\section*{Etch--deposit window of crystalline and amorphous silicon}

\textbf{Problem.} Crystalline (cr) and amorphous (am) Si surfaces are held at $900\,\mathrm{K}$ in a gas with $p_{\mathrm{HCl}}=100\,\mathrm{Pa}$ and $p_{\mathrm{H_2}}=10\,\mathrm{kPa}$. Each surface is exposed to a low and a high SiCl$_2$ pressure, $p_1$ and $p_2$. It loses thickness at rate $r$ at $p_1$ and gains thickness at rate $g$ at $p_2$. The data are made for this exercise and rounded like readings.

\begin{center}
\begin{tabular}{lcccc}
Solid & $p_1$ (Pa) & $r$ (nm/s) & $p_2$ (Pa) & $g$ (nm/s)\\ \hline
cr & 0.5 & 0.25 & 2.0 & 0.48\\
am & 2.0 & 0.41 & 6.0 & 0.37
\end{tabular}
\end{center}

Each rate has an independent standard uncertainty $\sigma_v=0.01\,\mathrm{nm/s}$. The pressure scales have relative standard uncertainties of 3\% (SiCl$_2$), 1\% (H$_2$) and 2\% (HCl). These scale errors are independent of one another, and each is common to all four runs. The common temperature has $\sigma_T=5\,\mathrm{K}$. Find the equilibrium constants, the forward rates, the Gibbs energy difference of the solids and the etch--deposit window, with uncertainties.

\textbf{Premises.} The gases are ideal, and the stated pressures hold at the surface. Each solid keeps its form and has a definite chemical potential $\mu_j$, $j=\mathrm{cr},\mathrm{am}$. Thickness changes solely through
\begin{equation}
\mathrm{Si(s)}+2\,\mathrm{HCl}\rightleftharpoons\mathrm{SiCl_2}+\mathrm{H_2},\qquad
Q=\frac{p_{\mathrm{SiCl_2}}\,p_{\mathrm{H_2}}}{p_{\mathrm{HCl}}^2},
\end{equation}
on an existing surface of each form. The standard pressure cancels in $Q$. Each solid is its own standard state, with unit activity.

\textbf{Solution 1: the window.} For one mole of reaction,
\begin{equation}
\Delta_rG_j=\mu^\circ_{\mathrm{SiCl_2}}+\mu^\circ_{\mathrm{H_2}}-2\mu^\circ_{\mathrm{HCl}}-\mu_j+RT\ln Q=RT\ln\frac{Q}{K_j}.
\end{equation}
Subtracting the two cases removes every gas term. With $\Delta G=\mu_{\mathrm{am}}-\mu_{\mathrm{cr}}$,
\begin{equation}
\frac{K_{\mathrm{am}}}{K_{\mathrm{cr}}}=\exp\!\left(\frac{\Delta G}{RT}\right).
\end{equation}
A solid is etched if $Q<K_j$ and deposited if $Q>K_j$. For $\Delta G>0$, gas with $K_{\mathrm{cr}}<Q<K_{\mathrm{am}}$ therefore deposits the crystal and etches the amorphous solid. The gas terms cancel in the same way for any reaction that consumes one mole of this solid; if it consumes $n$ moles, the exponent is $n\Delta G/RT$.

\textbf{Solution 2: inversion of the rates.} Take mass-action kinetics with detailed balance. At fixed $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$ the removal rate is
\begin{equation}
v_j=a_j\left(1-\frac{p_{\mathrm{SiCl_2}}}{p_j^*}\right),\qquad
p_j^*=K_j\frac{p_{\mathrm{HCl}}^2}{p_{\mathrm{H_2}}},
\end{equation}
where $a_j$ is the forward rate. Setting $v_j(p_1)=r$ and $v_j(p_2)=-g$ gives
\begin{equation}
p_j^*=\frac{p_2r+p_1g}{r+g},\qquad
a_j=\frac{p_2r+p_1g}{p_2-p_1}.
\end{equation}
Hence $p^*_{\mathrm{cr}}=1.01\,\mathrm{Pa}$ and $p^*_{\mathrm{am}}=4.10\,\mathrm{Pa}$. The constants are $K_{\mathrm{cr}}=1.01$ and $K_{\mathrm{am}}=4.10$, and
\begin{equation}
\Delta G=RT\ln\frac{p^*_{\mathrm{am}}}{p^*_{\mathrm{cr}}}=10.46\,\mathrm{kJ/mol}.
\end{equation}

The plot below shows the removal rates $v_j$ against the SiCl$_2$ pressure at $T=900\,\mathrm{K}$, $p_{\mathrm{HCl}}=100\,\mathrm{Pa}$ and $p_{\mathrm{H_2}}=10\,\mathrm{kPa}$, with the four measured rates as points. Each line crosses zero at its $p_j^*$. Between the two crossings the crystal grows while the amorphous solid is etched.

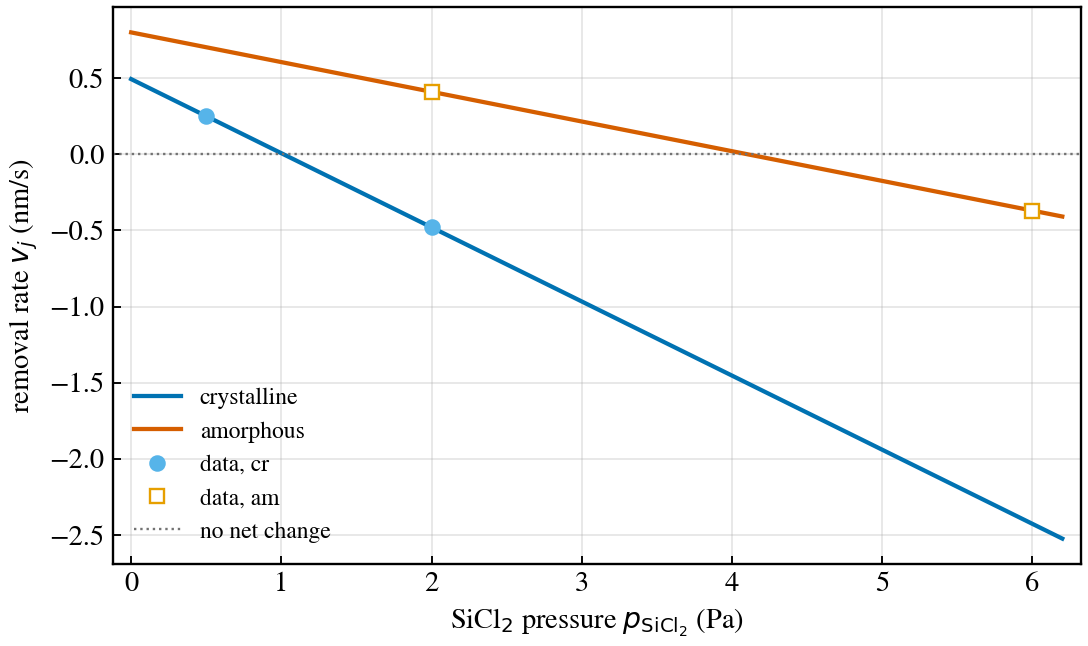

\textbf{Solution 3: errors.} Differentiation gives
\begin{equation}
\frac{\partial p_j^*}{\partial r}=\frac{g(p_2-p_1)}{(r+g)^2},\qquad
\frac{\partial p_j^*}{\partial g}=-\frac{r(p_2-p_1)}{(r+g)^2}.
\end{equation}
To first order, the rate errors contribute the relative uncertainty
\begin{equation}
u_j=\frac{\sigma_v(p_2-p_1)\sqrt{r^2+g^2}}{p_j^*(r+g)^2},
\end{equation}
which is 1.5\% for cr and 0.89\% for am. Since $\ln K_j=\ln p_j^*+\ln p_{\mathrm{H_2}}-2\ln p_{\mathrm{HCl}}$, the scale errors enter as
\begin{equation}
\left(\frac{\sigma_{K_j}}{K_j}\right)^2=u_j^2+u_{\mathrm{SiCl_2}}^2+u_{\mathrm{H_2}}^2+4u_{\mathrm{HCl}}^2.
\end{equation}
They cancel in $K_{\mathrm{am}}/K_{\mathrm{cr}}$, so
\begin{equation}
\sigma_{\Delta G}^2=(RT)^2\left(u_{\mathrm{cr}}^2+u_{\mathrm{am}}^2\right)+\left(\frac{\Delta G\,\sigma_T}{T}\right)^2.
\end{equation}
Treating the errors of the two $K_j$ as independent would give 0.56 kJ/mol instead of 0.14 kJ/mol, because it counts the common scale errors as if they did not cancel.

The forward rates depend on ratios of SiCl$_2$ pressures, so that scale cancels too:
\begin{equation}
\sigma_{a_j}=\sigma_v\frac{\sqrt{p_1^2+p_2^2}}{p_2-p_1}.
\end{equation}

\textbf{Answer.} The constants and $\Delta G$ refer to the actual common temperature, and the forward rates to the gas used.

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard uncertainty\\ \hline
$K_{\mathrm{cr}}$ & 1.01 & 0.05\\
$K_{\mathrm{am}}$ & 4.10 & 0.21\\
$a_{\mathrm{cr}}$ (nm/s) & 0.493 & 0.014\\
$a_{\mathrm{am}}$ (nm/s) & 0.800 & 0.016\\
$\Delta G$ (kJ/mol) & 10.46 & 0.14
\end{tabular}
\end{center}

At the stated HCl and H$_2$ pressures the window is
\begin{equation}
1.01\,\mathrm{Pa}<p_{\mathrm{SiCl_2}}<4.10\,\mathrm{Pa}.
\end{equation}

\textbf{Check.} The pressure 2.0 Pa occurs in both rows of the data and lies inside the window. There $\Delta_rG_{\mathrm{cr}}=5.09\,\mathrm{kJ/mol}$ and $\Delta_rG_{\mathrm{am}}=-5.38\,\mathrm{kJ/mol}$. The signs agree with the measured growth of the crystal and removal of the amorphous solid, and the difference $\Delta_rG_{\mathrm{cr}}-\Delta_rG_{\mathrm{am}}$ returns $\Delta G$.